\textbf{Question.} I close the shutter during homoepitaxy of Si on Si(001) and keep the substrate at 750 K. A small top-layer island is left on a terrace, some distance from a long straight step, and it dissolves. Suppose atoms must cross a high barrier to leave the island edge. How does the island area depend on time, and how long must the interruption last for the island to vanish? I would also like to see whether the distance to the step matters, and what ``high'' has to mean. An isotropic model is enough.

\bigskip

\textbf{Answer.} When detachment limits the decay and the island is large compared with its capillary length, the area falls linearly in time and the distance to the step drops out. Below I find the driving force, bound the current that it drives to the step, and integrate the mass balance. The bounds turn ``high barrier'' and ``large island'' into inequalities.

\subsection*{Premises}

\begin{enumerate}
\item The temperature $T$ is constant, and there is no deposition, desorption or nucleation. Boltzmann's constant is $k$.

\item The terrace is the half-plane $x>0$, bounded by a straight step at $x=0$. On it stands a circular island, one atomic layer high, with radius $R$, area $A=\pi R^2$ and centre $(d,0)$. Each atom occupies an area $s$. The initial radius satisfies $R_0\le d/2$. The island stays circular, its centre and the straight step stay in place, and the continuum description is applied down to $R=0$.

\item The edge has an isotropic free energy per length $g$, so its stiffness equals its line tension $g$. Steps do not interact elastically.

\item Adatoms form a dilute ideal gas with number $n$ per area and current $\mathbf J=-D\nabla n$. The straight step is a reservoir in equilibrium with the density $n_{\rm eq}$.

\item The decay is quasi-static: at each $R$ the adatom field is stationary, $\nabla\cdot\mathbf J=0$, and atoms stored in the gas are left out of the mass balance. At large distance $r$ from the island, $n-n_{\rm eq}$ falls off at least as $1/r$ and $\mathbf J$ at least as $1/r^2$.

\item Atoms do not cross a step without being incorporated, and exchange with a step is linear in the departure from local equilibrium. Let $n_R$ be the density in equilibrium with the island edge. The current per length leaving the rim for the surrounding terrace, and that entering the straight step, are
\begin{equation}
J_{\rm rim}=\frac{D}{l}\,(n_R-n),\qquad
J_{\rm st}=\frac{D}{l_{\rm st}}\,(n-n_{\rm eq}),
\label{eq:bc}
\end{equation}
with $n$ taken at the respective edge.
\end{enumerate}

Equation \eqref{eq:bc} defines the kinetic lengths $l$ and $l_{\rm st}$: each is $D$ divided by the attachment coefficient of its edge. An edge barrier slows attachment and detachment by the same factor and leaves the equilibrium density unchanged, so a high barrier means a large $l$. If the straight step descends from the terrace, its Ehrlich--Schwoebel barrier is contained in $l_{\rm st}$.

\subsection*{1. The driving force}

Let $\mu_0$ be the chemical potential of an atom at the straight step. An island of $N=\pi R^2/s$ atoms has the free energy $\mu_0N+2\pi Rg$. Since $dR/dN=s/(2\pi R)$, its chemical potential is
\begin{equation}
\mu_R=\mu_0+2\pi g\,\frac{dR}{dN}=\mu_0+\frac{gs}{R}.
\end{equation}
The ideal adatom gas has $\mu=\mu_0+kT\ln(n/n_{\rm eq})$. Equating the two gives the Gibbs--Thomson relation
\begin{equation}
n_R=n_{\rm eq}\,e^{\xi/R},\qquad \xi=\frac{gs}{kT},
\label{eq:gt}
\end{equation}
where $\xi$ is the capillary length. The excess $\Delta=n_R-n_{\rm eq}$ is positive and drives atoms from the island to the step.

The top face of the island has no sources or sinks. By the divergence theorem, its stationary adatom gas delivers no net current to the rim. The island therefore loses atoms at the rate
\begin{equation}
I=\oint J_{\rm rim}\,d\sigma=\int_{-\infty}^{\infty}J_{\rm st}\,dy,
\end{equation}
where $d\sigma$ is arc length along the rim. The second equality is conservation of atoms on the terrace.

\subsection*{2. An identity for the current}

Put $u=n-n_{\rm eq}$, so that $\mathbf J=-D\nabla u$. The boundary conditions \eqref{eq:bc} become $Du=D\Delta-lJ_{\rm rim}$ on the rim and $Du=l_{\rm st}J_{\rm st}$ on the step.

Take any divergence-free field $\mathbf K$ on the terrace that falls off at least as $1/r^2$ and carries the same total current $I$ from rim to step, with normal components $K_{\rm rim}$ and $K_{\rm st}$ signed as for $\mathbf J$. Define the symmetric bilinear form
\begin{equation}
\langle\mathbf J,\mathbf K\rangle=\int\mathbf J\cdot\mathbf K\,d^2r
+l\oint J_{\rm rim}K_{\rm rim}\,d\sigma
+l_{\rm st}\int J_{\rm st}K_{\rm st}\,dy ,
\label{eq:form}
\end{equation}
where the first integral covers the terrace outside the island. The form is non-negative when its two arguments are equal.

Because $\nabla\cdot\mathbf K=0$, we have $\mathbf J\cdot\mathbf K=-D\nabla\cdot(u\mathbf K)$. The boundary at infinity contributes nothing by premise 5, so the divergence theorem gives
\begin{equation}
\int\mathbf J\cdot\mathbf K\,d^2r=\oint Du\,K_{\rm rim}\,d\sigma-\int Du\,K_{\rm st}\,dy .
\end{equation}
On inserting the boundary values of $Du$, the terms in $l$ and $l_{\rm st}$ cancel those in \eqref{eq:form}, leaving
\begin{equation}
\langle\mathbf J,\mathbf K\rangle=D\Delta\,I .
\label{eq:id}
\end{equation}
The choice $\mathbf K=\mathbf J$ shows that $\langle\mathbf J,\mathbf J\rangle=D\Delta\,I$, and hence that $I>0$.

Two bounds follow. First, drop the terrace and step terms from $\langle\mathbf J,\mathbf J\rangle$ and use the Cauchy--Schwarz inequality, $\oint J_{\rm rim}^2\,d\sigma\ge I^2/(2\pi R)$. Second, expand $\langle\mathbf K-\mathbf J,\mathbf K-\mathbf J\rangle\ge0$ and use \eqref{eq:id}. Together these give
\begin{equation}
\frac{l\,I^2}{2\pi R}\;\le\;D\Delta\,I\;\le\;\langle\mathbf K,\mathbf K\rangle .
\label{eq:bounds}
\end{equation}

\subsection*{3. When detachment limits the current}

For $\mathbf K$ choose the field of a point source at $(a,0)$, which lies inside the island, and an image sink at $(-a,0)$:
\begin{equation}
\mathbf K=-\frac{I}{2\pi}\nabla\psi,\qquad
\psi=\ln\frac{r_-}{r_+},\qquad a=\sqrt{d^2-R^2},
\end{equation}
where $r_\pm$ is the distance from $(\pm a,0)$. The function $\psi$ is harmonic on the terrace and vanishes on the step. At the rim point $(d+R\cos\theta,\,R\sin\theta)$ one finds $r_\pm^2=2(d\mp a)(d+R\cos\theta)$. Thus $\psi$ is constant on the rim, with the value $\ln[(d+a)/R]=\mathrm{arcosh}(d/R)$. Differentiating along the normals gives
\begin{equation}
K_{\rm rim}=\frac{I\,a}{2\pi R\,(d+R\cos\theta)},\qquad
K_{\rm st}=\frac{I\,a}{\pi\,(a^2+y^2)},
\end{equation}
and each integrates to $I$, as required.

The terrace integral of $|\mathbf K|^2$ equals $I^2/(2\pi)$ times the rim value of $\psi$, again by the divergence theorem. For the edge terms use $\int_0^{2\pi}(d+R\cos\theta)^{-2}d\theta=2\pi d/a^3$ and $\int_{-\infty}^{\infty}(a^2+y^2)^{-2}dy=\pi/(2a^3)$. The sum is
\begin{equation}
\langle\mathbf K,\mathbf K\rangle=\frac{I^2}{2\pi}
\left[\mathrm{arcosh}\frac dR+\frac{l\,d}{R\,a}+\frac{l_{\rm st}}{a}\right].
\end{equation}
Substituting this in \eqref{eq:bounds} and dividing by $lI^2/(2\pi R)$ yields
\begin{equation}
I=\frac{2\pi R\,D\,\Delta}{l\,(1+\eta)},\qquad 0\le\eta(R)\le\delta(R),
\label{eq:current}
\end{equation}
where the first relation defines $\eta$, and
\begin{equation}
\delta(R)=\left(\frac da-1\right)+\frac Rl\,\mathrm{arcosh}\frac dR+\frac{l_{\rm st}}{l}\,\frac Ra .
\label{eq:delta}
\end{equation}
The three terms come from the uneven distribution of the trial current around the rim, from diffusion across the terrace, and from incorporation at the straight step.

The first and third terms increase with $R$. So does the second for $R\le d/2$: the derivative of $R\,\mathrm{arcosh}(d/R)$ is $\mathrm{arcosh}(d/R)-d/a$, which is at least $\mathrm{arcosh}\,2-2/\sqrt3>0$ in that range. Hence $\eta\le\delta(R_0)$ throughout the decay. A sufficient condition for detachment to limit the current is therefore $\delta(R_0)\ll1$, that is,
\begin{equation}
R_0^2\ll d^2,\qquad l\gg R_0\,\mathrm{arcosh}\frac{d}{R_0},\qquad l_{\rm st}R_0\ll l\,d .
\label{eq:cond}
\end{equation}
In this limit $I=2\pi RD\Delta/l$, which contains neither $d$ nor $l_{\rm st}$.

\subsection*{4. Area law and lifetime}

Each departing atom removes an area $s$, so $dA/dt=-sI$. With \eqref{eq:gt} and \eqref{eq:current},
\begin{equation}
\frac{dA}{dt}=-\frac{2\pi R\,D\,n_{\rm eq}\,s}{l\,(1+\eta)}\left(e^{\xi/R}-1\right).
\label{eq:rate}
\end{equation}
Under the conditions \eqref{eq:cond} and for $R\gg\xi$, set $\eta=0$ and $e^{\xi/R}-1=\xi/R$. The perimeter grows as $R$ while the driving force falls as $1/R$, and the radius cancels:
\begin{equation}
\frac{dA}{dt}=-\Gamma,\qquad \Gamma=\frac{2\pi D\,n_{\rm eq}\,g\,s^2}{l\,kT}.
\label{eq:gamma}
\end{equation}
Integrating from $A_0=\pi R_0^2$ gives the linear decay and its lifetime:
\begin{equation}
A(t)=A_0\left(1-\frac{t}{\tau_0}\right),\qquad
\boxed{\;\tau_0=\frac{A_0\,l\,kT}{2\pi D\,n_{\rm eq}\,g\,s^2}\;}
\label{eq:life}
\end{equation}
The transport coefficients enter through $Dn_{\rm eq}/l$, which by \eqref{eq:bc} is the rate per length at which atoms leave an uncurved edge of kinetic length $l$.

\subsection*{5. Bounds on the lifetime}

The condition $R\gg\xi$ is lost at the end of the decay, so we must check that this last stage does not change the result. Using $dA=2\pi R\,dR$ in \eqref{eq:rate}, the lifetime without either simplification is
\begin{equation}
\tau=\frac{l}{D\,n_{\rm eq}\,s}\int_0^{R_0}\frac{1+\eta(R)}{e^{\xi/R}-1}\,dR .
\label{eq:tau}
\end{equation}
For every $z>0$,
\begin{equation}
\frac1z-\frac12<\frac1{e^z-1}<\frac1z .
\end{equation}
The right inequality follows from $e^z>1+z$. The left follows from $1/(e^z-1)+\frac12=\frac12\coth(z/2)$ and $\tanh(z/2)<z/2$.

Put $z=\xi/R$ in \eqref{eq:tau}, with $\eta\ge0$ for the lower bound and $\eta\le\delta(R_0)$ for the upper. The integral then lies between $R_0^2/(2\xi)-R_0/2$ and $[1+\delta(R_0)]R_0^2/(2\xi)$. Since \eqref{eq:life} can be written $\tau_0=lR_0^2/(2Dn_{\rm eq}s\xi)$, we obtain
\begin{equation}
1-\frac{\xi}{R_0}<\frac{\tau}{\tau_0}<1+\delta(R_0).
\label{eq:bracket}
\end{equation}
Within premises 1--6, the lifetime is thus given by \eqref{eq:life} when $\xi\ll R_0$ and $\delta(R_0)\ll1$, with a relative error bounded by these two numbers.

\subsection*{Numerical illustration}

Take an isotropic model of a Si island on Si(001) at 750 K, with initial radius 10 nm and its centre 200 nm from the step. The following are assumed round parameters, so the results belong to the model and are not measured properties of silicon:
\begin{itemize}
\item area per atom $s$: 0.15 nm$^2$;
\item line tension $g$: 0.1 eV/nm;
\item diffusion coefficient $D$: 1.0 × 10⁻⁶ cm$^2$/s;
\item equilibrium adatom density $n_{\rm eq}$: 1.0 × 10¹⁰ cm$^{-2}$;
\item kinetic lengths: 1000 nm for $l$ and 1000 nm for $l_{\rm st}$.
\end{itemize}

The thermal energy is 64.6 meV and the capillary length is 0.232 nm, so $\xi/R_0$ is 0.0232. The three terms of \eqref{eq:delta} at $R_0$ are 0.0013, 0.037 and 0.050, and their sum $\delta(R_0)$ is 0.088. Both $\xi/R_0$ and $\delta(R_0)$ are below one tenth.

The island starts with an area of 314 nm$^2$. By \eqref{eq:gamma} it loses 2.19 nm$^2$ per second, or 14.6 atoms per second, and \eqref{eq:life} gives a lifetime $\tau_0$ of 144 s. With terrace diffusion, the barrier at the straight step and the full Gibbs--Thomson exponential included, \eqref{eq:bracket} places the disappearance of the island between 140 s and 156 s after the shutter closes.

The ratio $\tau/\tau_0$ lies between the bounds \eqref{eq:bracket}, plotted against $l$ for three distances $d$ with $R_0$ = 10 nm, $l_{\rm st}$ = 1000 nm and $\xi$ = 0.232 nm held fixed. At small $l$ the bracket is wide and depends on $d$, but as the barrier rises it narrows to a few percent or less around $\tau_0$ for all three distances. For the example's $d$ = 200 nm, the barrier is certainly ``high'' once $l$ is well above 87 nm, the value at which the last two terms of $\delta(R_0)$ add up to one.

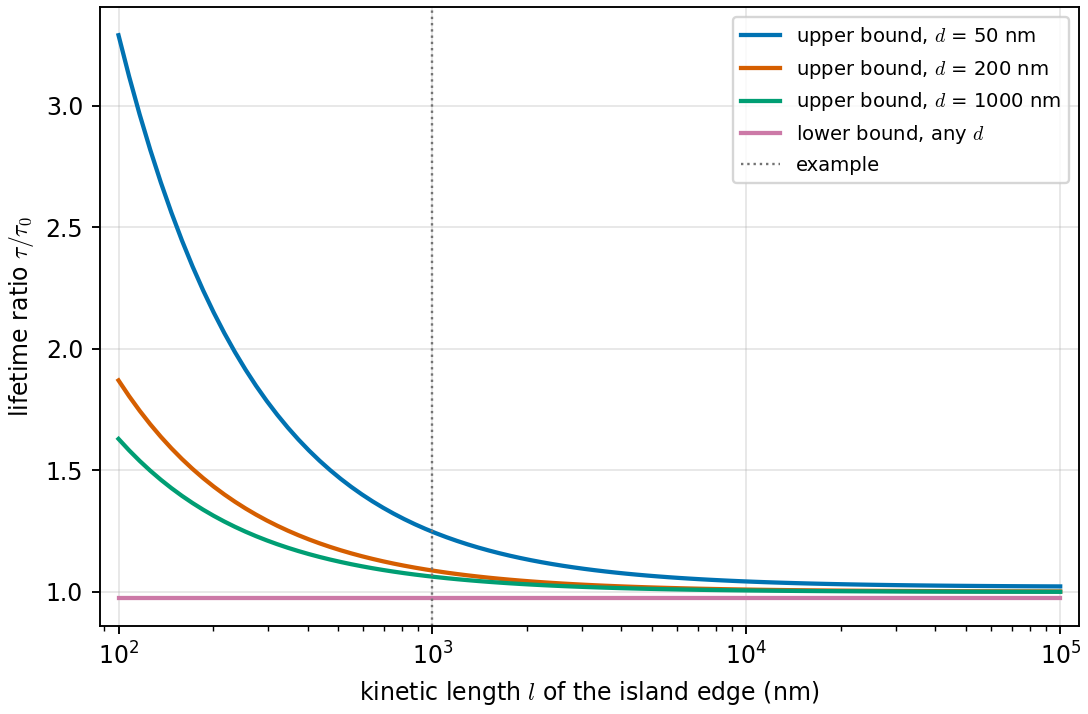

